RESIDUAL EXCITATION AFTER A RAMP: KINKS LEAVE A POWER LAW

1. Problem and conventions

Hamiltonian: H(t) = H₀ + g(t)V, with H₀ and V independent of time. The switching function g rises from 0 to 1. It reaches these limits at finite times or approaches them exponentially. Primes denote time derivatives.

The system starts in the eigenstate |i⟩ of H₀. Another discrete eigenstate |f⟩ lies higher by ħω = E_f − E_i > 0. Put V_fi = ⟨f|V|i⟩ and

  ε = V_fi/(ħω),   G(ω) = ∫ g′(t) e^(iωt) dt.   (1)

Integrals without limits run over the whole real axis, and sinc y = (sin y)/y. The residual excitation P is the probability of ending in the eigenstate of H₀ + V that grows out of |f⟩.

Premises: V_ii = V_ff = 0 and |ε| ≪ 1. Every P below is the leading term in ε at fixed ω and fixed g(t).

Model of lattice loading. Non-interacting ⁸⁷Rb atoms of mass m = 86.909 amu start at rest and move in one dimension. A lattice of period d is switched on:

  g(t) U₀ sin²(πx/d) = g(t) U₀/2 − g(t) (U₀/2) cos(2πx/d).

The uniform term gives an overall phase and is dropped, so V = −(U₀/2) cos(2πx/d). The quasimomentum stays zero. Normalised on one period, the two states are

  ⟨x|i⟩ = 1/√d,   ⟨x|f⟩ = √(2/d) cos(2πx/d).

Then V|i⟩ = −[U₀/(2√2)] |f⟩, so no other state is reached at first order. Both diagonal elements vanish, so the gap has no first-order shift. The band gap at zero quasimomentum is ħω = h²/(2md²).

Take a gap ν = ω/2π = 20 kHz, which corresponds to d = 339 nm, and an assumed depth U₀/h = 4 kHz. All numbers below belong to this model:

  ε = −U₀/(2√2 ħω) = −0.0707,   ε² = 0.00500.

Question: find P for the linear ramp

  g(t) = 1/2 + t/T for |t| ≤ T/2,   (2)

with g = 0 before and g = 1 after. The duration is T = 0.125 ms, so νT = 2.5 and ωT = 15.7.

2. A wrong attempt

The answer of this section is WRONG. One of its four lines is faulty.

(W1) At first order, P = |ε|² |G(ω)|².

(W2) The ramp g = [1 + tanh(t/τ)]/2 has G = (πωτ/2)/sinh(πωτ/2). With τ = T/2 it has the same value and the same slope as ramp (2) at t = 0.

(W3) "Both ramps are slow, ωT ≫ 1, and they rise on the same time scale. The details of a slow ramp cannot matter, so the linear ramp has about the same G."

(W4) Insert τ = T/2:

  P_wrong = |ε|² [(πωT/4)/sinh(πωT/4)]²
          ≈ |ε|² (πωT/2)² e^(−πωT/2) for ωT ≫ 1.

Wrong answer: |G| = 1.08 × 10⁻⁴ and P = 5.86 × 10⁻¹¹, with exponential suppression as T grows.

3. The symptom

Count periods. On ramp (2) the slope g′ is the constant 1/T. Every full period 2π/ω inside the ramp therefore contributes zero to G.

If νT is a whole number, nothing is left over and G = 0. The formula in W4 has no zeros.

If νT is a whole number plus 1/2, half a period is left over. The integral of e^(iωt) over half a period has modulus 2/ω, so |G| = 2/(ωT). Our ramp is of this kind:

  |G| = 0.127, against 1.08 × 10⁻⁴ from W4.

The form of W4 gives it away too, without any numbers. Invert the transform in (1):

  g′(t) = (1/2π) ∫ G(ω) e^(−iωt) dω.

For a monotonic ramp |G| ≤ ∫ g′ dt = 1, and for real g the modulus |G| is even in ω. If G also fell exponentially at large ω, the integral of |ωG| would be finite. We could then differentiate under the integral sign and get

  |g″(t)| ≤ (1/2π) ∫ |ωG(ω)| dω < ∞.

The slope g′ would be continuous. But the slope of ramp (2) jumps by 1/T at the start and by −1/T at the end. An exponentially falling G cannot belong to a ramp with kinks.

4. The faulty line

The fault is in W3. Line W1 is derived in section 5. Line W2 is correct, and its derivation shows what W3 overlooks.

For the tanh ramp, g′ = 1/[2τ cosh²(t/τ)]. Integrate g′e^(iωt) around the strip between the real axis and the line Im t = πτ. The function g′ has period iπτ, so the upper edge contributes −e^(−πωτ) G. The distant ends contribute zero.

The strip contains one pole, at t₀ = iπτ/2. Near it, g′ = −τ/[2(t − t₀)²] plus a regular part. The residue of g′e^(iωt) is −(iωτ/2) e^(−πωτ/2). By the residue theorem,

  (1 − e^(−πωτ)) G = πωτ e^(−πωτ/2),

and therefore

  G_tanh = (πωτ/2)/sinh(πωτ/2).   (3)

At large ωτ the exponential factor of (3) is e^(−ω Im t₀). The decay is set by the distance of the nearest singularity from the real axis.

More generally, let g′ be analytic for 0 ≤ Im t ≤ b, vanish at the distant ends of this strip and be absolutely integrable along its edges. Shifting the path to the upper edge gives

  |G(ω)| ≤ e^(−ωb) ∫ |g′(s + ib)| ds.

The linear ramp has no such strip. Its g′ is discontinuous on the real axis itself, so the path cannot be lifted. W3 keeps the conclusion of the contour argument and drops its premise.

Closeness of the two curves does not help. Their difference grows in modulus from t = 0 to |t| = T/2 and falls afterwards, so it is at most (1 − tanh 1)/2 = 0.119. But this difference contains both kinks, and G measures a single Fourier component, the one at ω.

5. The mended derivation

Step 1: first-order amplitude. Write |ψ⟩ = Σ c_n(t) e^(−iE_n t/ħ) |n⟩. Put c_i = 1 on the right-hand side of the Schrödinger equation:

  c_f(t) = −(i/ħ) V_fi ∫ from −∞ to t of g(s) e^(iωs) ds.

Step 2: integrate by parts. The boundary term at −∞ vanishes because g does:

  c_f(t) = −ε g(t) e^(iωt) + ε ∫ from −∞ to t of g′(s) e^(iωs) ds.   (4)

Step 3: identify the two terms. To first order, the instantaneous eigenstates of H(t) are

  |i(t)⟩ = |i⟩ − ε g(t) |f⟩ + …,
  |f(t)⟩ = |f⟩ + ε* g(t) |i⟩ + …,

where the dots stand for first-order admixtures of other states. The first term of (4) is the adiabatic admixture. It is the part of |f⟩ contained in |i(t)⟩, and it depends on the present value of g alone. It drops out of the projection on the excited eigenstate:

  ⟨f(t)|ψ⟩ = e^(−iE_f t/ħ) [c_f + ε g(t) e^(iωt)].

What remains is the second term of (4), the free part. After the ramp it equals εG, so

  P = |ε|² |G(ω)|².   (5)

This is W1. For a sudden step at t = 0, g′ = δ(t) and P = |ε|². Thus |G|² is the factor by which a ramp reduces the excitation of a sudden switch.

Step 4: transform the ramp that is actually applied. For (2),

  G_lin = (1/T) ∫ from −T/2 to T/2 of e^(iωt) dt = sinc(ωT/2),

  P_lin = |ε|² sinc²(ωT/2) = 4|ε|² sin²(ωT/2)/(ωT)².   (6)

This reproduces both period counts of section 3. Define the envelope by replacing the squared sine or cosine by 1. The envelope of (6) is 4|ε|²/(ωT)², a power law.

How far does W4 stray from the true excitation as the ramp is made longer? The plot shows (6), its envelope and W4 against T, at a fixed gap of 20 kHz and ε² = 0.00500. The two results are close for the shortest ramps, but W4 then falls exponentially, while P_lin dips to zero at whole numbers νT and returns to its power-law envelope in between; at the marked T = 0.125 ms it exceeds W4 by a factor of 1.38 × 10⁶.

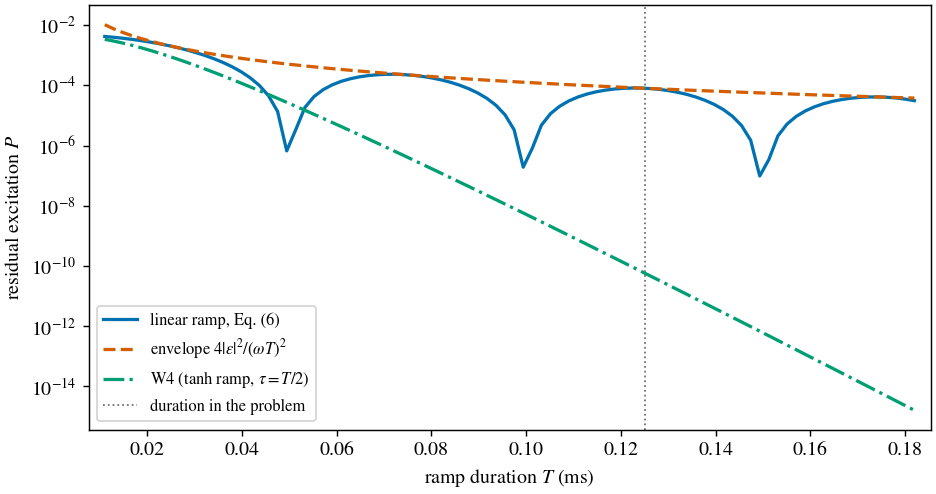

Step 5: general rule. Let g and its derivatives below order k be continuous, with k ≥ 1. Let the k-th derivative g⁽ᵏ⁾ jump by Δ_j (value after minus value before) at finitely many times t_j. Between these times let g be smooth, with derivatives of orders 1 to k + 2 absolutely integrable and vanishing at infinity.

Each integration by parts in (1) brings a factor i/ω. The first k − 1 leave no boundary terms, by continuity. The next one picks up the jumps:

  G = (i/ω)ᵏ [Σ_j Δ_j e^(iωt_j) + ∫ g⁽ᵏ⁺¹⁾(t) e^(iωt) dt].   (7)

The last integral is taken piece by piece. One more integration by parts shows that it is O(1/ω). Insert (7) in (5) and use ε = V_fi/(ħω):

  P = [|V_fi|²/(ħ² ω^(2k+2))] [ |Σ_j Δ_j e^(iωt_j)|² + O(1/ω) ].   (8)

At fixed V_fi and fixed ramp, a jump in the k-th derivative gives P ∝ ω^(−(2k+2)), times an interference factor. Of these powers, 2k come from |G|² and two from |ε|². The sudden step fits the rule with k = 0.

Stretching a given shape to duration T makes Δ_j ∝ T^(−k), and G depends on ωT alone. The jump term of (7) then contributes O((ωT)^(−k)) to G, and the integral contributes O((ωT)^(−k−1)). At fixed ω, the envelope therefore falls as T^(−2k) in the limit ωT → ∞.

Check on ramp (2): k = 1, with Δ = 1/T at −T/2 and Δ = −1/T at T/2. The integral in (7) vanishes, and

  G = (i/ω)(−2i/T) sin(ωT/2) = sinc(ωT/2),

as in (6).

Step 6: remove the kinks. Put θ = ωT. Both ramps below run from 0 to 1 over |t| ≤ T/2 and are constant outside. Their transforms follow from (1) by writing products of cosines as sums.

Sine ramp, k = 2:

  g = [1 + sin(πt/T)]/2,
  G = π² cos(θ/2)/(π² − θ²).   (9)

Here g″ jumps by π²/(2T²) at each end. Rule (7) gives G ≈ −π² cos(θ/2)/θ², the large-θ form of (9).

Cycloidal ramp, k = 3:

  g = 1/2 + t/T + sin(2πt/T)/(2π),
  G = 8π² sin(θ/2)/[θ(4π² − θ²)].   (10)

Here g‴ jumps by 4π²/T³ at the start and by −4π²/T³ at the end. Rule (7) gives G ≈ −8π² sin(θ/2)/θ³, the large-θ form of (10).

6. Size of the error in the lattice

Divide (6) by W4. The coupling cancels:

  P_lin/P_wrong = [8 sin(θ/2) sinh(πθ/4)/(πθ²)]².   (11)

For the gap of 20 kHz and T = 0.125 ms,

  correct: P_lin = 8.11 × 10⁻⁵,
  wrong: P_wrong = 5.86 × 10⁻¹¹,
  ratio: 1.38 × 10⁶.

The attempt underestimates the excitation by more than six orders of magnitude. The table shows the growth of the error for durations with sin²(θ/2) = 1, where P_lin lies on its envelope.

  T (ms) | P_lin | P_wrong | ratio
  0.025 | 0.00203 | 8.88 × 10⁻⁴ | 2.28
  0.075 | 2.25 × 10⁻⁴ | 4.08 × 10⁻⁷ | 552
  0.125 | 8.11 × 10⁻⁵ | 5.86 × 10⁻¹¹ | 1.38 × 10⁶
  0.225 | 2.50 × 10⁻⁵ | 5.08 × 10⁻¹⁹ | 4.93 × 10¹³

The zeros of (6) do not rescue W4. They come from cancellation between the two kinks and require νT to be a whole number N. If the gap is off by a fraction η, then θ/2 = πN(1 + η), and (6) gives P ≈ |ε|²η² for πN|η| ≪ 1, whatever N is. For N = 3 and an assumed η = 0.01, (6) gives P = 4.89 × 10⁻⁷. At the same θ, W4 gives 4.60 × 10⁻¹³.

Error in the ramp time. Demand P ≤ 10⁻⁶. For each ramp, set the envelope equal to this target, taking θ > π in (9) and θ > 2π in (10). The envelopes decrease there, so every longer ramp of the same shape also meets the target.

  Linear ramp by the wrong formula W4: T = 0.0697 ms
  Linear ramp by (6): T = 1.13 ms
  Sine ramp by (9): T = 0.212 ms
  Cycloidal ramp by (10): T = 0.147 ms

The time from W4 is too short by a factor of 16.1. A linear ramp of that duration leaves P = 2.33 × 10⁻⁴, which is 233 times the target. Replacing the linear ramp by the sine ramp removes the kinks and shortens the required time by a factor of 5.32.

Cutting off a tanh ramp brings the kinks back. Stop it at t = ±aτ and rescale it to run from 0 to 1:

  g = 1/2 + tanh(t/τ)/(2 tanh a) for |t| ≤ aτ.

The slope jumps by ±1/(τ sinh 2a) at the ends. This is the case k = 1 of (8), so at large ω the envelope of P is 4|ε|²/(ωτ sinh 2a)². At any ω, definition (1) gives

  G = (1/tanh a) ∫ from 0 to a of [cos(ωτu)/cosh²u] du.

For τ = 0.0625 ms and a = 3, numerical integration and (5) give P = 5.81 × 10⁻⁹. The uncut ramp with the same τ has P = 5.86 × 10⁻¹¹ by (3). The two small kinks raise the residual excitation by a factor of 99.1.